# Coulomb drag between two clean Fermi-liquid layers

A current density $j_1$ in one electron layer transfers momentum to a second layer through the Coulomb interaction. If the second layer is an open circuit, an electric field $E_2$ builds up in it and cancels this force. The **drag resistivity** is defined as

$$\rho_D=\frac{E_2}{j_1}\qquad\text{at } j_2=0,$$

with both quantities measured along the same axis. Since $j_1$ is a current per unit width, $\rho_D$ is a resistance.

## Model and conventions

- The layers $i=1,2$ are parallel sheets of zero thickness and area $A$, a distance $d$ apart in a uniform medium of relative permittivity $\epsilon$. There is no tunnelling, and the Coulomb interaction is their sole coupling.
- Units are SI and the electron charge is $-e$. We abbreviate $C=e^2/(2\epsilon\epsilon_0)$. The bare interaction at in-plane wave number $q$ is $C/q$ within a layer and $(C/q)\,e^{-qd}$ between the layers.
- Each layer has a parabolic band $E_{\mathbf k}=\hbar^2k^2/2m_i$ with one valley and two spin states. At density $n_i$, the Fermi wave number, velocity and energy are $k_{Fi}=\sqrt{2\pi n_i}$, $v_i=\hbar k_{Fi}/m_i$ and $E_{Fi}=\hbar^2k_{Fi}^2/2m_i$.
- The density of states is $\nu_i=m_i/(\pi\hbar^2)$, and the Thomas–Fermi wave number is $\kappa_i=C\nu_i$.
- The quasiparticles are independent fermions whose interaction is screened in the random-phase approximation (RPA). Scattering between the layers is treated with Fermi's golden rule.
- The layers are clean: their mean free paths are much longer than $d$, and we use the response functions of free electrons.
- Both layers have Fermi distributions $f$ at the same temperature $T$. That of layer 1 is shifted to a drift velocity $\mathbf u$, and that of layer 2 is at rest. We work to first order in $u$.

The density response of one layer at rest is

$$\chi_i(q,\omega)=\frac1A\sum_{\mathbf k,\sigma}\frac{f_{\mathbf k}-f_{\mathbf k+\mathbf q}}{\hbar\omega+E_{\mathbf k}-E_{\mathbf k+\mathbf q}+i0},$$

where $\sigma$ is the spin. Its absorptive part,

$$\Lambda_i\equiv-\operatorname{Im}\chi_i=\frac{\pi}{A}\sum_{\mathbf k,\sigma}(f_{\mathbf k}-f_{\mathbf k+\mathbf q})\,\delta(\hbar\omega+E_{\mathbf k}-E_{\mathbf k+\mathbf q}),\tag{1}$$

is odd in $\omega$ and non-negative for $\omega>0$. The Bose function is $N(\omega)=1/(e^{\hbar\omega/k_BT}-1)$.

## Problem 1. From friction to resistivity

Layer 1 exerts a force per unit area $\mathbf F=\Gamma\mathbf u$ on the electrons of layer 2. Express $\rho_D$ through the friction coefficient $\Gamma$.

**Solution.** The electrons of layer 2 are at rest, so the friction and the electric force on them cancel: $\Gamma u-en_2E_2=0$. The current density in layer 1 is $j_1=-en_1u$. Dividing $E_2$ by $j_1$ gives

$$\rho_D=-\frac{\Gamma}{e^2n_1n_2}.\tag{2}$$

For two electron layers and $\Gamma>0$, the drag resistivity is negative in this convention.

## Problem 2. Excitations of a layer at rest and of a drifting layer

The weight for a layer to absorb momentum $\hbar\mathbf q$ and energy $\hbar\omega$ is

$$S_i(\mathbf q,\omega)=\frac1A\sum_{\mathbf k,\sigma}f_{\mathbf k}(1-f_{\mathbf k+\mathbf q})\,\delta(\hbar\omega+E_{\mathbf k}-E_{\mathbf k+\mathbf q}).$$

Express through $\Lambda_i$ the weight for layer 2 to absorb $(\mathbf q,\omega)$ and the weight for the drifting layer 1 to give up the same amounts.

**Solution.** The Fermi function obeys

$$f(E)\,[1-f(E+\hbar\omega)]=[f(E)-f(E+\hbar\omega)]\,[1+N(\omega)].$$

The delta function fixes the energy difference at $\hbar\omega$, so the Bose factor comes out of the sum. Comparison with (1) gives

$$S_2(\mathbf q,\omega)=\frac1\pi\,[1+N(\omega)]\,\Lambda_2(q,\omega).\tag{3}$$

In layer 1, substitute $\mathbf k=\mathbf k'+m_1\mathbf u/\hbar$. The distribution in $\mathbf k'$ is the one at rest, and the excitation energy becomes $E_{\mathbf k'+\mathbf q}-E_{\mathbf k'}+\hbar\,\mathbf q\cdot\mathbf u$. The drift therefore replaces $\omega$ by $\omega'=\omega-\mathbf q\cdot\mathbf u$.

Giving up $(\mathbf q,\omega)$ means absorbing $(-\mathbf q,-\omega)$. With $1+N(-\omega')=-N(\omega')$ and the oddness of $\Lambda_1$,

$$S_1(-\mathbf q,-\omega)=\frac1\pi\,N(\omega')\,\Lambda_1(q,\omega').\tag{4}$$

## Problem 3. The drag integral

A collision takes $\mathbf k_1$ to $\mathbf k_1-\mathbf q$ and $\mathbf k_2$ to $\mathbf k_2+\mathbf q$. Its matrix element is $U_{12}(q,\omega)/A$, where $U_{12}$ is the screened interlayer interaction. Find $\Gamma$ and write $\rho_D$ as an integral over $q$ and $\omega$.

**Solution.** The golden-rule rate of one collision is $(2\pi/\hbar)\,|U_{12}/A|^2\,\delta(\Delta E_1+\Delta E_2)$, multiplied by the occupation factors of the initial and final states. Here $\Delta E_i$ is the energy gained in layer $i$. Split the delta function as

$$\delta(\Delta E_1+\Delta E_2)=\hbar\int_{-\infty}^{\infty}d\omega\;\delta(\hbar\omega-\Delta E_2)\,\delta(\hbar\omega+\Delta E_1).$$

The sums over the two layers then separate. The total rate at wave vector $\mathbf q$ is $2\pi\int d\omega\,|U_{12}|^2S_2(\mathbf q,\omega)S_1(-\mathbf q,-\omega)$. Each collision delivers momentum $\hbar\mathbf q$, so (3) and (4) give the force per unit area

$$\mathbf F=\frac{2\hbar}{\pi}\int\!\frac{d^2q}{(2\pi)^2}\,\mathbf q\int_{-\infty}^{\infty}\!d\omega\,|U_{12}|^2\Lambda_1(q,\omega')\Lambda_2(q,\omega)\,N(\omega')[1+N(\omega)].$$

Now change variables from $(\mathbf q,\omega)$ to $(-\mathbf q,-\omega)$. The factor $\mathbf q$ changes sign, while $|U_{12}|^2$ and $\Lambda_1\Lambda_2$ are unchanged. The Bose factors turn into $N(\omega)[1+N(\omega')]$. Averaging the two forms of the integral replaces the Bose factors by

$$\frac{N(\omega')-N(\omega)}{2}=\frac{\hbar\,\mathbf q\cdot\mathbf u}{8k_BT\,\sinh^2(\hbar\omega/2k_BT)}+O(u^2).$$

This factor is already of first order in $u$, so all others can be taken at $u=0$. The angular integral of $\mathbf q\,(\mathbf q\cdot\mathbf u)$ is $\pi q^2\mathbf u$. The remaining integrand is even in $\omega$, which gives a factor 2 on restricting to $\omega>0$. Reading off $\Gamma$ and using (2),

$$\rho_D=-\frac{\hbar^2}{8\pi^2e^2n_1n_2k_BT}\int_0^\infty\!dq\,q^3\int_0^\infty\!d\omega\,\frac{|U_{12}|^2\,\operatorname{Im}\chi_1\operatorname{Im}\chi_2}{\sinh^2(\hbar\omega/2k_BT)}.\tag{5}$$

The integrand is non-negative, so $\rho_D$ is negative. The expression is symmetric in the labels 1 and 2, so it does not matter which layer carries the current.

## Problem 4. Absorption at low frequency

Evaluate $\Lambda_i$ for $k_BT\ll E_{Fi}$, and find its form for $q\ll k_{Fi}$ and $\omega\ll v_iq$.

**Solution.** Take $f$ as a step function and $\mathbf q$ along $x$. The sum in (1) becomes $(1/2\pi)\int dk_x\,dk_y$, including the factor $\pi$ and the spin. The delta function contributes $m_i/(\hbar^2q)$ and fixes $k_x=k_-$ and $k_x+q=k_+$, where

$$k_\pm=\frac{m_i\omega}{\hbar q}\pm\frac q2.$$

The $k_y$ integral of each Fermi function is the length of a chord of the Fermi disc, $2\sqrt{k_{Fi}^2-k_\mp^2}$. For $|k_\pm|<k_{Fi}$, therefore,

$$\Lambda_i=\frac{\nu_i}{q}\left[\sqrt{k_{Fi}^2-k_-^2}-\sqrt{k_{Fi}^2-k_+^2}\right].$$

The two conditions of the problem make $|k_\pm|\ll k_{Fi}$. The bracket then equals $(k_+^2-k_-^2)/2k_{Fi}$ to leading order, and $k_+^2-k_-^2=2m_i\omega/\hbar$. Hence

$$\Lambda_i\simeq\nu_i\,\frac{\omega}{v_iq}.\tag{6}$$

## Problem 5. The screened interlayer interaction

Find $U_{12}$ in the same range of $q$ and $\omega$. Simplify it for $qd$ of order one and $\kappa_id\gg1$.

**Solution.** For $\omega\ll v_iq$ and $q\ll k_{Fi}$, the summand of $\chi_i$ tends to $\partial f/\partial E$, so $\chi_i\simeq-\nu_i$. By (6), the imaginary part is smaller than this by the factor $\omega/v_iq$. The screening is therefore static to leading order.

In the RPA, the screened potential is the bare potential plus that of the induced charge. As a matrix equation in the layer index this reads $U=V+V\chi U$, with

$$V=\frac Cq\begin{pmatrix}1&e^{-qd}\\e^{-qd}&1\end{pmatrix},\qquad\chi=-\begin{pmatrix}\nu_1&0\\0&\nu_2\end{pmatrix}.$$

The off-diagonal element of $U=(1-V\chi)^{-1}V$ is

$$U_{12}=\frac{(C/q)\,e^{-qd}}{(1+\kappa_1/q)(1+\kappa_2/q)-(\kappa_1\kappa_2/q^2)\,e^{-2qd}}.$$

Multiplying numerator and denominator by $q^2e^{qd}$ gives

$$U_{12}=\frac{Cq}{2\kappa_1\kappa_2\sinh qd+q\,(q+\kappa_1+\kappa_2)\,e^{qd}}.\tag{7}$$

For $qd$ of order one, the ratio of the second term in the denominator to the first is of order $1/\kappa_1d+1/\kappa_2d$. In the limit of strong screening, $\kappa_id\gg1$, this leaves

$$U_{12}\simeq\frac{Cq}{2\kappa_1\kappa_2\sinh qd}.\tag{8}$$

## Problem 6. The drag resistivity at low temperature

Insert (6) and (8) into (5) and do the integrals. Then find the conditions on $d$ and $T$ under which these forms hold for the collisions that carry the integral.

**Solution.** Since $C^2\nu_1\nu_2=\kappa_1\kappa_2$, the powers of $q$ cancel in the product

$$|U_{12}|^2\Lambda_1\Lambda_2=\frac{\omega^2}{4\kappa_1\kappa_2v_1v_2\sinh^2qd}.$$

With $x=qd$ and $y=\hbar\omega/2k_BT$, the double integral splits into two integrals of one type. The series $1/\sinh^2x=4\sum_{l\ge1}l\,e^{-2lx}$, integrated term by term, gives for integer $p\ge2$

$$I_p\equiv\int_0^\infty\frac{x^p\,dx}{\sinh^2x}=2^{1-p}\,p!\,\zeta(p),$$

where $\zeta$ is the Riemann zeta function. Thus $I_2=\pi^2/6$, $I_3=3\zeta(3)/2$ and $I_4=\pi^4/30$. The friction coefficient is

$$\Gamma=\frac{\hbar^2}{8\pi^2k_BT}\,\frac{1}{4\kappa_1\kappa_2v_1v_2}\,\frac{I_3}{d^4}\left(\frac{2k_BT}{\hbar}\right)^3I_2=\frac{\zeta(3)\,(k_BT)^2}{16\,\hbar\,\kappa_1\kappa_2v_1v_2\,d^4}.$$

Insert this into (2) and use $n_iv_i=k_{Fi}E_{Fi}/\pi\hbar$. Writing $\rho_D^{(0)}$ for the strong-screening limit, we obtain

$$\boxed{\rho_D^{(0)}=-\frac{\hbar}{e^2}\,\frac{\pi^2\zeta(3)}{16}\,\frac{(k_BT)^2}{E_{F1}E_{F2}\,k_{F1}k_{F2}\,\kappa_1\kappa_2\,d^4}}\tag{9}$$

The numerical coefficient is $\pi^2\zeta(3)/16$ = 0.741. The square of the temperature arises as $T^3$ from the frequency integral, divided by the $T$ in the prefactor of (5).

The weights $x^3/\sinh^2x$ and $y^2/\sinh^2y$ have the mean values $I_4/I_3$ and $I_3/I_2$. The mean wave number $\bar q$ is therefore 1.80 times $1/d$, and the mean energy transfer $\hbar\bar\omega$ is 2.19 times $k_BT$. Requiring $\bar q\ll k_{Fi}$, strong screening and $\bar\omega\ll v_i\bar q$ gives, for each layer,

$$k_{Fi}d\gg1,\qquad\kappa_id\gg1,\qquad k_BT\ll\frac{\hbar v_i}{d}=\frac{2E_{Fi}}{k_{Fi}d}.\tag{10}$$

The first and third conditions together imply $k_BT\ll E_{Fi}$, which Problem 4 used. The model stated at the top and the conditions (10) make up the range of validity of (9).

## Problem 7. Densities, masses and finite screening

(a) Write (9) in terms of the densities.

(b) For equal masses, $\kappa_1=\kappa_2=\kappa$. Keep (6), but use (7) in place of (8), and find the factor by which the drag changes. Expand it to first order in $1/\kappa d$.

**Solution.** (a) For each layer, $E_{Fi}k_{Fi}\kappa_i=Ck_{Fi}^3/2\pi$, in which the mass has cancelled. With $k_{Fi}^2=2\pi n_i$,

$$\rho_D^{(0)}=-\frac{\hbar}{e^2}\,\frac{\pi\zeta(3)}{32}\,\frac{(k_BT)^2}{C^2\,(n_1n_2)^{3/2}\,d^4}.\tag{11}$$

The strong-screening limit is independent of the band masses and depends on the densities through their product.

(b) Put $a=\kappa d$. Going from (8) to (7) adds $(x/a)(1+x/2a)\,e^x$ to $\sinh x$ and leaves the frequency integral unchanged. Hence

$$\rho_D=G(a)\,\rho_D^{(0)},\qquad G(a)=\frac1{I_3}\int_0^\infty\frac{x^3\,dx}{\left[\sinh x+\dfrac xa\left(1+\dfrac x{2a}\right)e^x\right]^2}.\tag{12}$$

The added term is positive and decreases with $a$. So $G$ lies below 1 and rises towards 1 as $a$ grows. To first order in $1/a$,

$$G\simeq1-\frac{2}{aI_3}\int_0^\infty\frac{x^4e^x}{\sinh^3x}\,dx.$$

Write $e^x=\sinh x+\cosh x$. The first part gives $I_4$, and the second gives $2I_3$ after an integration by parts. Therefore

$$G\simeq1-\frac{b}{\kappa d},\qquad b=4+\frac{2\pi^4}{45\,\zeta(3)}.\tag{13}$$

The coefficient is $b$ = 7.60, so (9) is close to (12) when $\kappa d$ is large compared with this number. Since $\kappa$ does not depend on density, neither does $G$, and (12) keeps the law $\rho_D\propto(n_1n_2)^{-3/2}$.

## Problem 8. Two InGaAs wells with $n_1=2n_2$

Model two InGaAs wells as sheets of the kind defined above. Take an assumed band mass of 0.04 electron masses in both wells and an assumed relative permittivity of 14. All results below belong to this model. The densities are $n_1$ = 4.0 × 10¹¹ cm⁻² and $n_2$ = 2.0 × 10¹¹ cm⁻², the separation is 80 nm and the temperature is 2 K.

(a) Evaluate the parameters in (10) and find $\rho_D$.

(b) Repeat the calculation for separations of 40 nm and 160 nm.

(c) Compare with matched wells of the same total density.

(d) Find the field in well 2 when well 1 carries 0.1 A/m. What changes when the wells exchange roles?

**Solution.** (a) The definitions give the following values.

| Quantity | Well 1 | Well 2 |
|---|---|---|
| $k_F$ (nm⁻¹) | 0.159 | 0.112 |
| $E_F$ (meV) | 23.9 | 12.0 |
| $k_Fd$ | 12.7 | 8.97 |
| $\kappa d$ | 8.64 | 8.64 |
| $k_BTd/\hbar v$ | 0.0457 | 0.0646 |

The dilute well has the smaller $k_F$ and the smaller velocity, so it sets the stricter limits on (6). For this well, the expansion parameters are $\bar q/2k_{F2}$ = 0.10 and $\bar\omega/v_2\bar q$ = 0.079, both about a tenth.

Equation (9) gives $|\rho_D^{(0)}|$ = 3.72 × 10⁻⁵ Ω. Here $\kappa d$ is comparable to $b$, so we evaluate the integral (12) numerically instead of using the expansion (13). The result is $G$ = 0.485: finite screening reduces the drag to about half of its strong-screening limit. The drag resistivity of the model is negative, with magnitude $|\rho_D|$ = **1.81 × 10⁻⁵ Ω**.

(b) The same formulas give:

| $d$ (nm) | $k_{F2}d$ | $k_BTd/\hbar v_2$ | $\kappa d$ | $\lvert\rho_D^{(0)}\rvert$ (Ω) | $G$ | $\lvert\rho_D\rvert$ (Ω) |
|---|---|---|---|---|---|---|
| 40 | 4.48 | 0.0323 | 4.32 | 5.95 × 10⁻⁴ | 0.283 | 1.69 × 10⁻⁴ |
| 80 | 8.97 | 0.0646 | 8.64 | 3.72 × 10⁻⁵ | 0.485 | 1.81 × 10⁻⁵ |
| 160 | 17.9 | 0.129 | 17.3 | 2.33 × 10⁻⁶ | 0.674 | 1.57 × 10⁻⁶ |

Each doubling of $d$ divides $\rho_D^{(0)}$ by 16. Because $G$ rises with $d$, the drag from (12) falls more slowly. A power law $d^{-s}$ through the first and last rows has $s$ = 3.38, below the limiting exponent 4.

The strong-screening limit (9) is compared with the finite-screening result (12) in the figure, which shows $|\rho_D|$ against $d$ on logarithmic axes for the same two wells at 2 K. The limit is a straight line of slope $-4$, while the curve from (12) lies below it and falls less steeply, so the gap narrows as $d$ grows. At the marked separation of 70 nm, where $\kappa d=b$, the limit still overestimates the drag by about a factor of two.

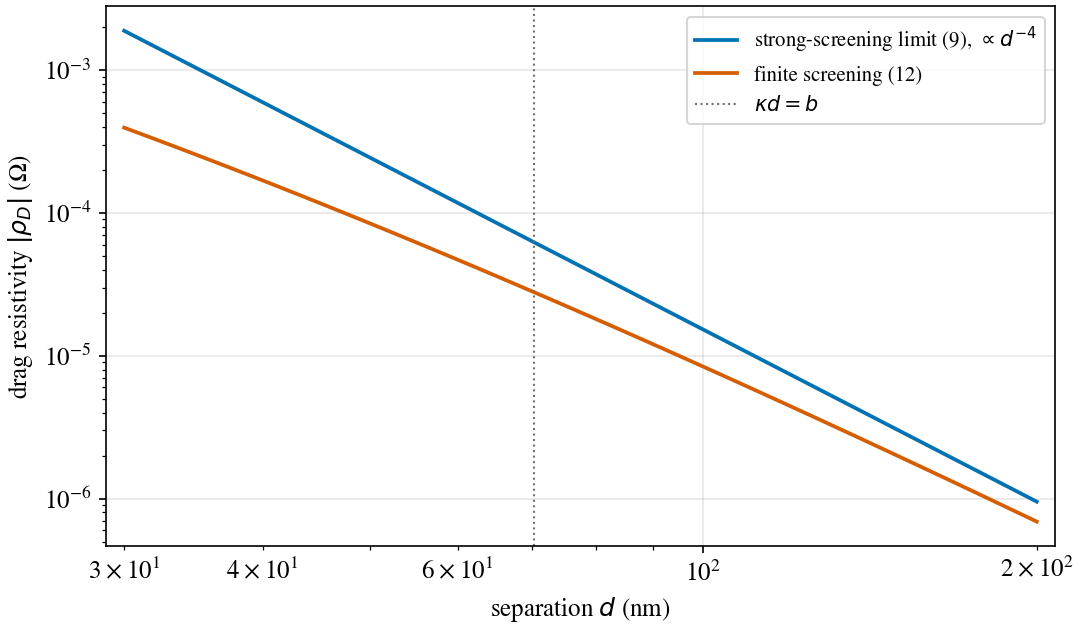

(c) Matched wells of the same total density have $3n_2/2$ each. The product of the densities is then $9n_2^2/4$, against $2n_2^2$ for the mismatched pair. Since $G$ is the same for both pairs, (11) gives

$$\frac{\rho_D(\text{mismatched})}{\rho_D(\text{matched})}=\left(\frac98\right)^{3/2}.$$

This ratio is 1.19, and the matched pair has $|\rho_D|$ = 1.51 × 10⁻⁵ Ω. At fixed $n_1+n_2$ the product $n_1n_2$ is largest for equal densities. Within the range of (12), a mismatch at fixed total density therefore increases the magnitude of the drag.

(d) The drift speed in well 1 is $|u|=j_1/en_1$ = 156 m/s. The energy shift in Problem 3 is then small on the thermal scale, $\hbar\bar q|u|/k_BT$ = 0.013, as the expansion in $u$ requires. The field in well 2 points against the current and has magnitude $|\rho_D|\,j_1$ = 1.81 × 10⁻⁶ V/m.

If well 2 carries the same current density instead, its electrons drift twice as fast, because there are half as many. The friction coefficient $\Gamma$ is unchanged, so the force per unit area doubles. This force now acts on twice as many electrons in well 1, and the field that balances it is again 1.81 × 10⁻⁶ V/m.